# Brillouin oscillation frequency in picosecond ultrasonics: limits and scaling

$$f=\frac{2nv\cos\theta}{\lambda}$$

Here $\lambda$ is the vacuum wavelength of the probe, $n$ the refractive index of the film, $\theta$ the angle of incidence inside the film, and $v$ the speed of a strain pulse moving along the surface normal. This page derives the formula, then varies each parameter.

## Model and inputs

An Al transducer lies on a SiO2 film. The pump heats the metal, which sends a strain pulse down into the oxide. The s-polarised probe enters from vacuum through the metal. The premises are:

- The layers are flat and parallel, and the metal passes part of the probe in both directions.
- No light returns from below the film.
- The response is taken to first order in strain, and the pulse keeps its shape.

| Quantity | Value | Status |
|---|---|---|
| probe wavelength $\lambda$ | 400 nm | given |
| external angle $\alpha$ | 30° | given |
| oxide thickness $h$ | 1000 nm | given |
| Al thickness $d$ | 10 nm | given |
| oxide index $n$ | 1.5 | assumed |
| oxide sound speed $v$ | 6000 m/s | assumed |
| oxide extinction coefficient $\kappa$ | 0.001 | assumed |
| Al density $\rho$ | 2700 kg/m³ | assumed |
| Al $C_{11}$ | 106.75 GPa | compiled value, Blaschke |

The results below are therefore those of a model oxide and a model transducer.

## Where the formula comes from

Let $z$ point into the film. The normal component of the probe wave vector is $k_z=2\pi n\cos\theta/\lambda$. Light scattered at depth $z$ returns with the extra phase $2k_zz$. A strain profile $\eta(z-vt)$ thus changes the reflected amplitude by

$$\delta r(t)\propto\int\eta(z-vt)\,e^{2ik_zz}\,dz=e^{2ik_zvt}\int\eta(u)\,e^{2ik_zu}\,du .$$

The second integral does not depend on time. Interference with the static reflection gives a signal proportional to $\cos(2k_zvt+\varphi)$, so $2\pi f=2k_zv$, which is the stated formula. The pulse shape sets the amplitude and phase but not $f$.

## Dimensional analysis

If $f$ depends on $\lambda$, $v$, the speed of light $c$, $n$ and $\theta$, then

$$\frac{f\lambda}{v}=G\!\left(n,\theta,\frac vc\right).$$

The derivation above freezes the pulse while light crosses the film. It gives the limit $G(n,\theta,0)=2n\cos\theta$. At fixed $n$ and $\theta$, $f$ scales as $v/\lambda$. Three further groups are used below: $h/\lambda$, $\kappa h/\lambda$ and $f\tau$, where $\tau$ is the acoustic transit time of the metal.

## Angle and index

Snell's law through parallel layers gives $\sin\alpha=n\sin\theta$, hence

$$f=\frac{2v}{\lambda}\sqrt{n^2-\sin^2\alpha}.$$

**Near normal incidence**, $f\simeq(2nv/\lambda)\,[1-\alpha^2/(2n^2)]$.

**Near grazing incidence**, with $\alpha=\pi/2-\gamma$,

$$f\simeq\frac{2v}{\lambda}\sqrt{n^2-1}\left[1+\frac{\gamma^2}{2(n^2-1)}\right].$$

**Crossover.** $f^2$ is linear in $\sin^2\alpha$, so it lies halfway between its two end values at $\alpha=\pi/4$, whatever the index.

The model gives 45 GHz at normal incidence, 42.4 GHz at the given angle and 33.5 GHz in the grazing limit.

The full formula for $f$ is compared with its near-normal and near-grazing expansions as the external angle varies, at fixed $\lambda$ = 400 nm, $n$ = 1.5 and $v$ = 6000 m/s. Each expansion follows the full curve at its own end of the range and departs from it towards the other end, the near-normal one falling below and the near-grazing one rising above.

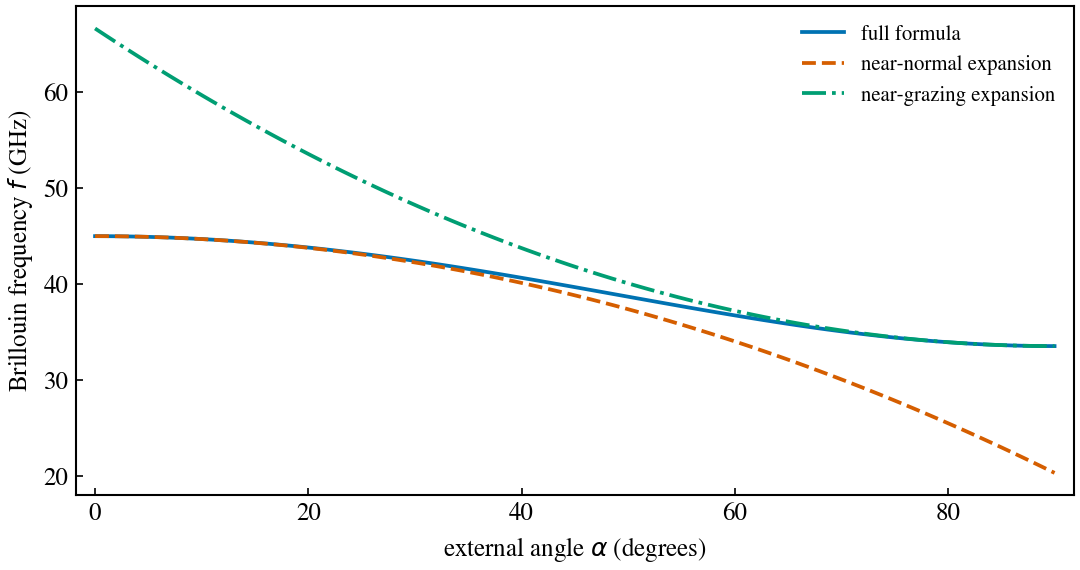

At fixed $\alpha$, a large index gives $f\lambda/(2v)\simeq n-\sin^2\alpha/(2n)$. As $n\to1$, the same quantity tends to $\cos\alpha+(n-1)/\cos\alpha$. The leading terms $n$ and $\cos\alpha$ meet at $n=\cos\alpha$. At oblique incidence this is below 1, so a film with $n>1$ lies on the large-index side.

## Pulse speed against light speed

Now let the pulse move while it reflects. Take the oxide at rest, with the same index at the incident angular frequency $\omega$ and the reflected one $\omega'$. Equal phases on the plane $z=vt$ require

$$\omega'+vk_z'=\omega-vk_z ,$$

where $k_z'$ is the magnitude of the reflected normal component. The component along the surface is conserved. With $\beta=nv/c$, the solution is

$$\frac{\omega'}{\omega}=\frac{1+\beta^2-2\beta\cos\theta}{1-\beta^2},\qquad
f=\frac{\omega-\omega'}{2\pi}=\frac{2nv}{\lambda}\,\frac{\cos\theta-\beta}{1-\beta^2}.$$

It holds for $\beta<1$ and $\cos\theta>2\beta/(1+\beta^2)$, so that the reflected wave travels back to the surface.

**Small $\beta$:** $f\simeq(2nv\cos\theta/\lambda)(1-\beta/\cos\theta)$. In the model $\beta$ is 3.00 × 10⁻⁵, and the correction lowers $f$ by 1.35 MHz.

**Large $\beta$:** at normal incidence $f=(c/\lambda)\,2\beta/(1+\beta)$. For $\beta=1-\epsilon$ this becomes $(c/\lambda)(1-\epsilon/2)$, so the shift approaches the probe frequency itself.

**Crossover:** the line $2\beta$ meets the plateau 1 at $\beta=1/2$, or $v=c/(2n)$, which is 9.99 × 10⁷ m/s here.

## Film thickness

For a pulse much shorter than the film, and with no acoustic reflection at its lower face, the oscillation lasts $T=h/v$. The number of periods is

$$N=fT=\frac{2nh\cos\theta}{\lambda},$$

in which the sound speed cancels.

**Thin film, $N\ll1$:** with $s=t/T$, the signal is $\cos\varphi-2\pi Ns\sin\varphi-\tfrac12(2\pi Ns)^2\cos\varphi$ to second order. The signal covers the fraction $N$ of one period.

**Thick film, $N\gg1$:** the component $e^{2\pi ift}$, cut to the length $T$, has a power spectrum proportional to $(\sin x/x)^2$, where $x=\pi T\,\delta f$ and $\delta f$ is the distance from the line centre. Its full width at half maximum is 0.886$/T$. At the line centre, the component $e^{-2\pi ift}$ adds a relative amplitude of at most $1/(2\pi N)$.

**Crossover:** $N=1$, or $h=\lambda/(2n\cos\theta)$.

The model film gives $N$ = 7.07 and a width of 5.32 GHz. The crossover thickness is 141 nm.

## Absorption

Replace $n$ by $n+i\kappa$. To first order in $\kappa$, $k_z$ gains the imaginary part $2\pi\kappa/(\lambda\cos\theta)$ and its real part is unchanged. The frequency stays put, while the oscillation decays as $e^{-\Gamma t}$ with

$$\Gamma=\frac{4\pi\kappa v}{\lambda\cos\theta}.$$

The spectral amplitude at the line centre is proportional to

$$\int_0^Te^{-\Gamma t}dt=\frac{1-e^{-\Gamma T}}{\Gamma}.$$

For weak absorption this is $T(1-\Gamma T/2)$. For strong absorption in the sense $\Gamma T\gg1$, still with small $\kappa$, it is $1/\Gamma$ with relative correction $-e^{-\Gamma T}$. The leading terms meet at $\Gamma T=1$, or $h=\lambda\cos\theta/(4\pi\kappa)$. That thickness is 3.00 × 10⁴ nm in the model, and the given film is thinner.

## Transducer thickness

Treat the metal as a (100) layer with sound speed $v_{\rm Al}=\sqrt{C_{11}/\rho}$ and transit time $\tau=d/v_{\rm Al}$. Assume sudden uniform heating, a free top surface and equal acoustic impedances of metal and oxide.

The initial stress splits into two equal halves. One enters the oxide during $0<t<\tau$. The other first reflects at the free surface, which reverses its sign, and enters during $\tau<t<2\tau$. For unit stress in each half, the spectral magnitude at $\omega_B=2\pi f$ is

$$\left|\frac{(1-e^{-i\omega_B\tau})^2}{i\omega_B}\right|=\frac{4}{\omega_B}\sin^2(\pi f\tau).$$

**Thin metal:** $\omega_B\tau^2\,[1-(\pi f\tau)^2/3]$, so at fixed stress the leading term of this acoustic magnitude grows as $d^2$.

**Thick metal:** the magnitude oscillates between 0 and $4/\omega_B$. The first maximum is at $d=v_{\rm Al}/(2f)$, and near it the factor is $1-(\pi f\tau-\pi/2)^2$. The first zero after $d=0$ is at $d=v_{\rm Al}/f$.

**Crossover:** $\omega_B\tau^2=4/\omega_B$ gives $\pi f\tau=1$, or $d=v_{\rm Al}/(\pi f)$.

In the model $v_{\rm Al}$ is 6290 m/s and $\tau$ is 1.59 ps. The crossover lies at 47.2 nm and the first maximum at 74.1 nm. The given metal is on the thin side and reaches a fraction 0.0443 of the maximum. This maximum is that of the acoustic spectral magnitude at fixed stress; the loss of probe light in the metal is not included. The pulse in the oxide is $2v\tau$ = 19.1 nm long, less than a tenth of the film thickness.

## Summary of crossovers

| Parameter | Group | Crossover | Model value |
|---|---|---|---|
| external angle | $\sin^2\alpha$ | 1/2 | 0.250 |
| pulse speed | $nv/c$ | 1/2 | 3.00 × 10⁻⁵ |
| film thickness | $2nh\cos\theta/\lambda$ | 1 | 7.07 |
| absorption | $4\pi\kappa h/(\lambda\cos\theta)$ | 1 | 0.0333 |
| metal thickness | $\pi f\tau$ | 1 | 0.212 |